Geometric phase in X + X₂: the relative sign of the direct and exchange amplitudes

When an atom X scatters from a molecule X₂ of the same isotope, the atom that leaves is either the one that came in or one taken from the molecule. The first outcome has the direct (non-reactive) amplitude f_n, and the second has the exchange (reactive) amplitude f_r. The nuclei are identical, so the two amplitudes interfere. This page shows that, for nuclei of spin ½ and paths that do not encircle the conical intersection of X₃, the geometric phase changes the cross sections by the substitution f_r → −f_r.

We first find how the electronic function responds to a relabelling of the nuclei. We then define amplitudes for labelled nuclei, impose the Pauli principle and average over nuclear spin.

1. Coordinates and relabellings

A configuration is the ordered list Q = (x₁, x₂, x₃) of nuclear positions, measured from their centre of mass. Arrangement 1 means that atom 1 is far from the molecule formed by 2 and 3, and arrangements 2 and 3 are defined likewise. The Jacobi vectors of arrangement 1 are

  R = x₁ − (x₂ + x₃)/2,   r = x₃ − x₂.

Those of the other arrangements follow by the cyclic change 1 → 2 → 3 → 1 of the labels. This convention fixes the direction of r in every arrangement, and with it the sign of f_r.

Let s₁ = |x₂ − x₃|², s₂ = |x₃ − x₁|² and s₃ = |x₁ − x₂|². With ω = exp(2πi/3), define the complex shape coordinate

  w = −(s₁ + ωs₂ + ω²s₃) = |w| exp(iφ).   (1)

Multiplying by the complex conjugate gives |w|² = ½[(s₁ − s₂)² + (s₂ − s₃)² + (s₃ − s₁)²]. The zeros of w are therefore the equilateral triangles. We call this set the seam, and φ is the angle around it. A closed path on which φ changes by 2πN has winding number N.

Inserting s₁ = |r|², s₂ = |R − r/2|² and s₃ = |R + r/2|² in (1) gives

  w = |R|² − ¾|r|² + i√3 R·r.   (2)

In arrangement 1, |R| grows while |r| stays bounded, so φ tends to 0 modulo 2π.

All six permutations of the nuclei are products of a cyclic relabelling C and a transposition T:

  CQ = (x₃, x₁, x₂),   TQ = (x₁, x₃, x₂).

C replaces (s₁, s₂, s₃) by (s₃, s₁, s₂), and T interchanges s₂ and s₃. From (1),

  w(CQ) = ω w(Q),   w(TQ) = w(Q)*.   (3)

If Q lies in arrangement 1, then CQ lies in arrangement 2 and C⁻¹Q in arrangement 3. These two arrangements thus lie at φ = 2π/3 and φ = −2π/3. T keeps R and reverses r.

To keep track of windings, we let φ run over all real numbers and count (Q, φ) and (Q, φ + 2π) as different points. We call the result the unrolled space and still write Q for its points. It is connected: removing the seam, which is fixed by two real conditions, leaves the configuration space connected, and a small circuit of the seam leads from φ to φ + 2π. In agreement with (3), the relabellings act on the unrolled space as

  C: φ → φ + 2π/3,   T: φ → −φ,   so that TCT = C⁻¹.   (4)

C³ restores the positions of all nuclei but advances φ by 2π. Three cyclic relabellings therefore amount to one circuit of the seam.

The unrolled space has one exit for each integer p, at φ = 2πp/3. We call it sector p. Sectors 0, 1 and −1 are copies of arrangements 1, 2 and 3, and sectors whose indexes differ by 3 are copies of the same arrangement.

2. Premises

P1. The three nuclei are identical and have spin ½, and each centre carries the mass M. The Hamiltonian contains no spin operators. The total wave function is single-valued and changes sign when the positions and spins of two nuclei are interchanged.

P2. The motion is confined to the lowest electronic state ψ, and couplings to other electronic states are dropped (Born–Oppenheimer separation). The function ψ is real, normalised and non-degenerate away from the seam. Its electron coordinates refer to space-fixed axes and are untouched by C and T. The nuclear wave function vanishes on the seam.

P3. The seam is a conical intersection. Close to it, in a real, single-valued, orthonormal basis ζ₁, ζ₂, the two lowest electronic states are described by the linear Jahn–Teller matrix

  H_el = ε₀ − κ|w| h(φ),   h(φ) = [[cos φ, sin φ], [sin φ, −cos φ]],   (5)

where κ > 0, ε₀ multiplies the unit matrix, and matrices are listed by rows. The sign that ψ acquires on a closed path is determined by the winding number of the path.

P4. The energy lies below the threshold for three free atoms. Far out in each arrangement, ψ describes an atom in a ²S state and a molecule in a ¹Σg⁺ state.

P5. A scattering solution is uniquely fixed by its incoming wave and the condition that all other waves are outgoing. The sums over windings below converge.

P6. The paths are non-encircling. A path stays in its arrangement or reaches a new one the short way round the seam, so the net change of φ between entrance and exit is 0 or ±2π/3. The amplitudes for larger net changes are set to zero. This premise is first used in section 7.

3. The electronic factor

A circuit of the seam. The matrix h(φ) has the eigenvalues ±1, so the two energies in (5) are ε₀ ∓ κ|w|. The lower state has the coefficient vector

  e(φ) = (cos(φ/2), sin(φ/2)),

since the angle-difference formulas give h(φ)e(φ) = e(φ). This vector obeys e(φ + 2π) = −e(φ), and the basis is single-valued, so ψ changes sign on one circuit. This sign change is the geometric phase. By P3, ψ can be continued to a continuous real function on the whole unrolled space, with

  ψ(C³Q) = η ψ(Q),   η = −1.   (6)

We carry η as a symbol. Setting η = +1 while keeping the nuclear potential and the condition on the seam defines the calculation without the geometric phase, in which ψ is treated as single-valued.

A cyclic relabelling. The electronic Hamiltonian depends on where three equal charges sit and is indifferent to their labels. It is the same operator at Q and at CQ. Its lowest state is non-degenerate, real and normalised, so ψ(CQ) = c ψ(Q) with c = ±1. The factor c is continuous on a connected space and hence constant. Applying C three times and comparing with (6) gives c³ = η. Since c³ = c for c = ±1,

  ψ(CQ) = η ψ(Q).   (7)

The sign that belongs to a full circuit thus appears already in a single cyclic relabelling, which advances φ by a third of a turn.

The matrix (5) confirms this. The basis at CQ spans the same space as the basis at Q, so ζ_a(CQ) = Σ_b ζ_b(Q) D_ba. The matrix D is orthogonal and, in the limit of small |w|, independent of φ. The basis is single-valued, so D³ = 1. Equality of the Hamiltonians at Q and CQ requires D h(φ + 2π/3) Dᵀ = h(φ) for all φ.

Let Rot(γ) be the plane rotation through γ. Then h(φ + 2γ) = Rot(γ) h(φ) Rot(γ)ᵀ, and the requirement gives D = ±Rot(−π/3). The cube of Rot(−π/3) is −1, so D³ = 1 selects the lower sign. The coefficients of ψ(CQ) in the basis at Q are then D e(φ + 2π/3) = −e(φ), which is (7) with η = −1.

A transposition. The argument used for C also shows that ψ(TQ) = ±ψ(Q) with a constant sign, which we may evaluate far out in sector 0. There we go continuously from Q to TQ by turning the molecule through π about an axis that passes through its midpoint at right angles to the bond. By (2), φ stays close to 0 on the way, so the path ends in the same sector.

The electronic function of the molecule turns with it, and that of the distant atom is unaffected. The rotation is the product of the inversion through the midpoint and a reflection in a plane that contains the bond. A Σg⁺ function is even under both, so by P4

  ψ(TQ) = ψ(Q).   (8)

4. The nuclear factor

Write the spatial wave function as ψ(Q)χ(Q), insert it in the Schrödinger equation and project on ψ. Let ∇_i be the gradient with respect to x_i, and let brackets denote integration over the electrons. For a real normalised function, differentiating ⟨ψ|ψ⟩ = 1 gives ⟨ψ|∇_iψ⟩ = 0. Differentiating again gives ⟨ψ|∇_i²ψ⟩ = −⟨∇_iψ|∇_iψ⟩. With ε(Q) the electronic energy, including nuclear repulsion, the nuclear equation is

  [−(ħ²/2M) Σ_i ∇_i² + U(Q)] χ = Eχ,
  U = ε + (ħ²/2M) Σ_i ⟨∇_iψ|∇_iψ⟩.   (9)

U is unchanged by a change of sign of ψ. By (7) and (8) it is therefore invariant under C and T, and η does not appear in (9). It enters through the requirement that the product ψχ be single-valued. With (6), this reads

  χ(C³Q) = η χ(Q).   (10)

We first solve (9) on the unrolled space without imposing (10). Let u_a(r) be the normalised vibration–rotation function of the molecule, where a = (v, j, m) lists the vibrational, rotational and magnetic quantum numbers. Its angular part is a spherical harmonic, so u_a(−r) = (−1)^j u_a(r).

Let χ₀ be the solution whose incoming wave lies in sector 0, with the molecule in state a and wave number k along the unit vector ẑ. If Q is far out in sector 0 with Jacobi vectors R and r, then CᵖQ is far out in sector p and has the same Jacobi vectors in the cyclic convention. The amplitudes g_p are defined by

  χ₀(CᵖQ) → δ_p0 exp(ik ẑ·R) u_a(r) + Σ_a′ √(k/k′) g_p [exp(ik′|R|)/|R|] u_a′(r).   (11)

The sum runs over the open final states a′ = (v′, j′, m′), with wave numbers k′. Each g_p depends on a, a′ and the direction of R. The factor √(k/k′) cancels the ratio of outgoing to incoming speed, so that |g_p|² is a cross section per unit solid angle.

The amplitude g_p belongs to paths on which φ changes by 2πp/3. Neither (9) nor (11) contains η, so the g_p are the same with and without the geometric phase.

The transposition relates g_p to g_−p. The function χ₀(TQ) solves (9), and its incoming wave is that of χ₀ multiplied by (−1)^j. By uniqueness (P5), χ₀(TQ) = (−1)^j χ₀(Q). From (4), C⁻ᵖ = TCᵖT, and so

  χ₀(C⁻ᵖQ) = (−1)^j χ₀(CᵖTQ).

On the right, T reverses r in (11), which multiplies each final state by (−1)^j′. Comparing coefficients gives

  g_−p = (−1)^(j+j′) g_p.   (12)

For p = 0 this says that g₀ vanishes when j + j′ is odd.

Now impose (10) by summing over windings:

  χ(Q) = Σ_N η^N χ₀(C³ᴺQ),   (13)

with N running over all integers. Each term solves (9), because U is invariant under C. Replacing Q by C³Q shifts N by one and multiplies the sum by η⁻¹ = η, so (10) holds. In sector 0 the incoming wave comes from the term N = 0 and is the one in (11). Changing N to −N in the sum shows that χ(TQ) = (−1)^j χ(Q).

The product ψχ is thus a single-valued scattering state of labelled nuclei, in which atom 1 is incident on the molecule formed by 2 and 3.

5. The Pauli principle

Let ξ(μ) be a normalised nuclear spin function of the three spin projections μ = (μ₁, μ₂, μ₃). C and T act on the list μ as they do on Q. Define operators on spin functions by (Ĉξ)(μ) = ξ(Cμ) and (T̂ξ)(μ) = ξ(Tμ). They obey Ĉ³ = 1, T̂² = 1 and T̂ĈT̂ = Ĉ⁻¹.

Consider the product

  Φ(Q, μ) = ψ(Q) χ(Q) ξ(μ).

Under T the first factor is even, by (8), and the second acquires (−1)^j. Antisymmetry in nuclei 2 and 3 therefore requires

  T̂ξ = τξ,   τ = −(−1)^j.   (14)

Even j goes with the antisymmetric singlet of the pair (para, τ = −1), and odd j goes with the symmetric triplet (ortho, τ = +1). For the final state we write τ′ = −(−1)^j′, so that (−1)^(j+j′) = ττ′.

The fully antisymmetric state is

  Ψ(Q, μ) = Φ(Q, μ) + Φ(CQ, Cμ) + Φ(C⁻¹Q, C⁻¹μ).   (15)

Since Φ is single-valued, C permutes the three terms and leaves Ψ unchanged, as an even permutation must. Since CT = TC⁻¹, T reverses the sign of the first term and interchanges the other two with a change of sign. Hence Ψ is odd under T and satisfies P1.

Insert (7) and (13) in (15). The term with relabelling C^n, where n = −1, 0 or 1, and winding N carries the factor η^(n+N). Put p = n + 3N, which takes every integer value once. Because η² = 1 and Ĉ³ = 1, we have η^(n+N) = ηᵖ and Ĉ^n = Ĉᵖ. Therefore

  Ψ = ψ(Q) Σ_p ηᵖ χ₀(CᵖQ) Ĉᵖξ.   (16)

Far out in sector 0, (11) shows that the incoming wave in (16) has the spin function ξ. The outgoing wave in state a′ has the spin function Aξ, where

  A = Σ_p ηᵖ g_p Ĉᵖ.   (17)

Each net step of 2π/3 around the seam contributes one factor η.

Because Ψ is invariant under C, all three arrangements carry the same incoming flux and the same outgoing flux. The factor 3 cancels in their ratio, and the differential cross section for the initial spin state ξ is the squared norm ‖Aξ‖².

The sum (17) contains three distinct powers of Ĉ. Define

  F_n = Σ_N η^(3N) g_3N,   F_r = Σ_N η^(3N+1) g_(3N+1).   (18)

These are the coefficients of 1 and of Ĉ. By (12), the coefficient of Ĉ⁻¹ is ττ′F_r. Also by (12), the terms N and −N of F_n cancel and g₀ vanishes when τ′ ≠ τ, so F_n = 0 in that case.

From (14), Ĉ⁻¹ξ = T̂ĈT̂ξ = τT̂Ĉξ. With τ² = 1, equation (17) becomes

  Aξ = F_n ξ + F_r (1 + τ′T̂) Ĉξ.   (19)

The operator (1 + τ′T̂)/2 projects on the spin states with T̂ = τ′. The outgoing molecule thus has the spin symmetry that its rotational state requires, and the exchange term is 2F_r times the projection of Ĉξ on that symmetry.

6. The spin average

Three spins ½ have eight states, which form one quartet and two doublets of total spin. Ĉ and T̂ commute with the total spin, so their matrix elements are the same for every projection, and it suffices to work at projection +½.

Let |i⟩ be the state in which nucleus i has spin down and the other two have spin up. An orthonormal basis is

  |P⟩ = (|3⟩ − |2⟩)/√2   (para doublet),
  |O⟩ = (|2⟩ + |3⟩ − 2|1⟩)/√6   (ortho doublet),
  |S⟩ = (|1⟩ + |2⟩ + |3⟩)/√3   (ortho quartet).

T̂ interchanges |2⟩ and |3⟩, so |P⟩ is odd and the other two are even, in agreement with the names. The definition of Ĉ gives Ĉ|1⟩ = |3⟩, Ĉ|2⟩ = |1⟩ and Ĉ|3⟩ = |2⟩. Taking scalar products with the basis yields

  Ĉ|P⟩ = −½|P⟩ + (√3/2)|O⟩,
  Ĉ|O⟩ = −(√3/2)|P⟩ − ½|O⟩,
  Ĉ|S⟩ = |S⟩.   (20)

Inserting (20) in (19) gives the four cases:

  para → para:   A|P⟩ = (F_n − F_r)|P⟩
  para → ortho:   A|P⟩ = √3 F_r|O⟩
  ortho → para:   A|O⟩ = −√3 F_r|P⟩,   A|S⟩ = 0
  ortho → ortho:   A|O⟩ = (F_n − F_r)|O⟩,   A|S⟩ = (F_n + 2F_r)|S⟩

Let σ denote the cross section per unit solid angle for a → a′, with unpolarised initial nuclear spins and unobserved final spins. It is the mean of ‖Aξ‖² over the initial spin states.

A para molecule and the incident nucleus have two spin states, both of type P. Hence σ = |F_n − F_r|² for para → para and σ = 3|F_r|² for para → ortho.

An ortho molecule and the incident nucleus have six spin states, two of type O and four of type S, with total weights 1/3 and 2/3. For ortho → para, σ = (1/3)·3|F_r|² = |F_r|². For ortho → ortho,

  σ = (1/3)|F_n − F_r|² + (2/3)|F_n + 2F_r|²
    = |F_n|² + 2 Re(F_n* F_r) + 3|F_r|²
    = |F_n + F_r|² + 2|F_r|².   (21)

In the second line the coefficient of Re(F_n* F_r) is −2/3 + 8/3 = 2, and that of |F_r|² is 1/3 + 8/3 = 3. These four formulas rest on P1 to P5, and all their dependence on η lies in the sums (18).

7. The result for non-encircling paths

P6 states that g_p = 0 for |p| ≥ 2. The remaining amplitudes are the direct amplitude f_n = g₀, the exchange amplitude f_r = g₁, and g₋₁ = ττ′f_r. Both f_n and f_r are independent of η. Each sum in (18) reduces to one term:

  F_n = f_n,   F_r = η f_r.   (22)

Without the geometric phase (η = +1), the cross sections are

  para → para:   σ = |f_n − f_r|²
  ortho → ortho:   σ = |f_n + f_r|² + 2|f_r|²
  para → ortho:   σ = 3|f_r|²
  ortho → para:   σ = |f_r|²

With the geometric phase (η = −1), they are

  para → para:   σ = |f_n + f_r|²
  ortho → ortho:   σ = |f_n − f_r|² + 2|f_r|²
  para → ortho:   σ = 3|f_r|²
  ortho → para:   σ = |f_r|²

In each line f_n and f_r are the amplitudes of the transition in question. Under P1 to P6, amplitudes calculated without the geometric phase give the cross sections with the phase once f_r is replaced by −f_r. Three consequences follow.

First, the phase acts through the interference term. Writing σ₊ and σ₋ for the cross sections with η = +1 and η = −1,

  σ₋ − σ₊ = +4 Re(f_n* f_r)   for para → para,
  σ₋ − σ₊ = −4 Re(f_n* f_r)   for ortho → ortho.   (23)

Transitions between para and ortho have no direct amplitude and are unchanged. So are the cross sections |f_n|² and |f_r|² of labelled nuclei.

Second, the reversal does not depend on the convention for r. Reversing the direction of r in arrangement 2 would multiply f_r by (−1)^j′ in both lists alike, and the two lists would still be related by f_r → −f_r.

Third, the rule depends on P6. Suppose that g₋₂ is kept as well. It belongs to paths that reach arrangement 2 the long way round the seam. Then (18) gives F_r = ηg₁ + g₋₂, and the para → ortho cross section 3|F_r|² changes by

  σ₋ − σ₊ = −12 Re(g₁* g₋₂).   (24)

The short and the long path together encircle the seam, and the phase then reverses their relative sign within F_r.

8. Numerical illustration: H + para-H₂ at 1 eV

We treat a model of H + para-H₂ that obeys P1 to P6 by assumption. The collision energy in the centre-of-mass frame is E_c = 1 eV, and the atomic mass is M = 1.008 amu. The transition is from v = 0, j = 0 to v′ = 1, j′ = 0, with an assumed excitation energy ΔE = 0.5 eV. It is of the para → para type, and by axial symmetry its amplitudes depend on direction through the scattering angle θ between ẑ and R.

The reduced mass of atom and molecule is 2M/3, so the wave numbers are

  k = √(4M E_c/3)/ħ = 17.9 Å⁻¹,
  k′ = √(4M(E_c − ΔE)/3)/ħ = 12.7 Å⁻¹.

The wave vector changes by an amount q = √(k² + k′² − 2kk′ cos θ). For the amplitudes we assume an isotropic direct term and a backward-peaked exchange term whose relative phase is proportional to q:

  f_n = b_n,   f_r = b_r exp[−β(1 + cos θ)] exp(iqL).   (25)

The assumed parameters are b_n = 0.05 Å, b_r = 0.03 Å, β = 1 and L = 0.3 Å. All cross sections below are those of this model. Inserting (25) in σ = |f_n − ηf_r|² gives

  σ = b_n² + b_r² exp[−2β(1 + cos θ)] − 2η b_n b_r exp[−β(1 + cos θ)] cos(qL).   (26)

The values, with the phase qL in radians and the cross sections in Å²/sr, are:

  θ = π/6:   qL = 2.82,   σ₊ = 0.00296,   σ₋ = 0.00208
  θ = π/3:   qL = 4.79,   σ₊ = 0.00249,   σ₋ = 0.00260
  θ = π/2:   qL = 6.59,   σ₊ = 0.00157,   σ₋ = 0.00367
  θ = 2π/3:   qL = 7.99,   σ₊ = 0.00308,   σ₋ = 0.00258
  θ = 5π/6:   qL = 8.88,   σ₊ = 0.00543,   σ₋ = 9.45 × 10⁻⁴
  θ = π:   qL = 9.18,   σ₊ = 0.00631,   σ₋ = 4.87 × 10⁻⁴

At θ = π/2, cos(qL) is positive, and the geometric phase raises the cross section by a factor of 2.34. At θ = π, cos(qL) is negative, and the phase lowers the cross section by a factor of 13.0. Constructive and destructive interference change places.

At which angles does the geometric phase raise the cross section, and at which does it lower it? The plot shows σ₊ and σ₋ from (26) against θ, at E_c = 1 eV and with the parameters above, together with their mean |f_n|² + |f_r|², about which they oscillate in opposite senses. The phase raises the cross section between the two crossings, where cos(qL) is positive, and lowers it on either side, most strongly in the backward direction, where the exchange amplitude is largest.

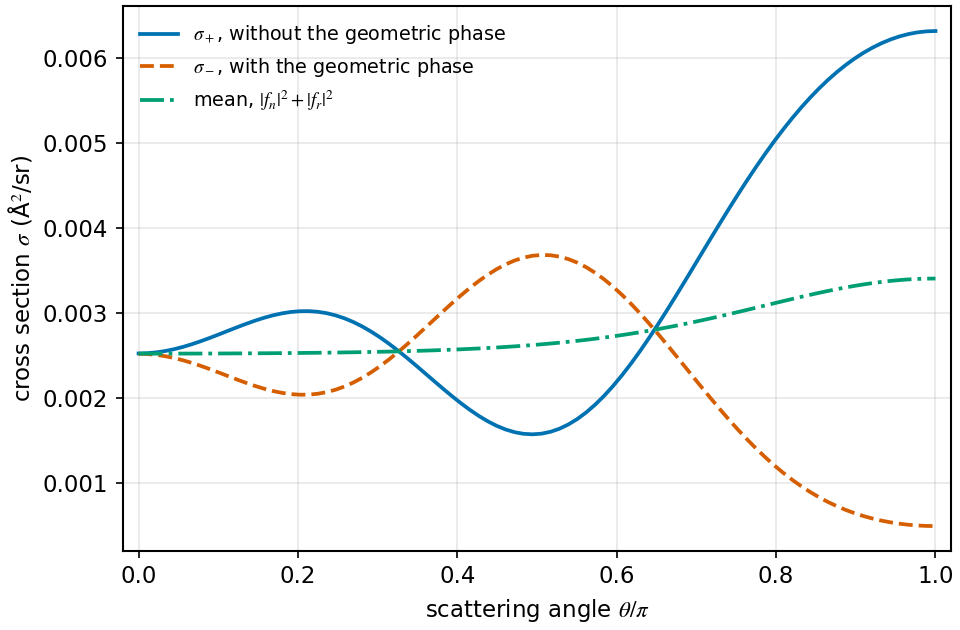

Integrating (26) over all directions, with the element 2π sin θ dθ, gives 0.0361 Å² without the phase and 0.0323 Å² with it. The interference term drops out of the mean of these two values, which is

  4πb_n² + πb_r²[1 − exp(−4β)]/β = 0.0342 Å².

The interference term changes sign with angle and partly cancels in the integral. In this model the geometric phase lowers the integrated cross section by 11 %, while it lowers the backward differential cross section by 92 %.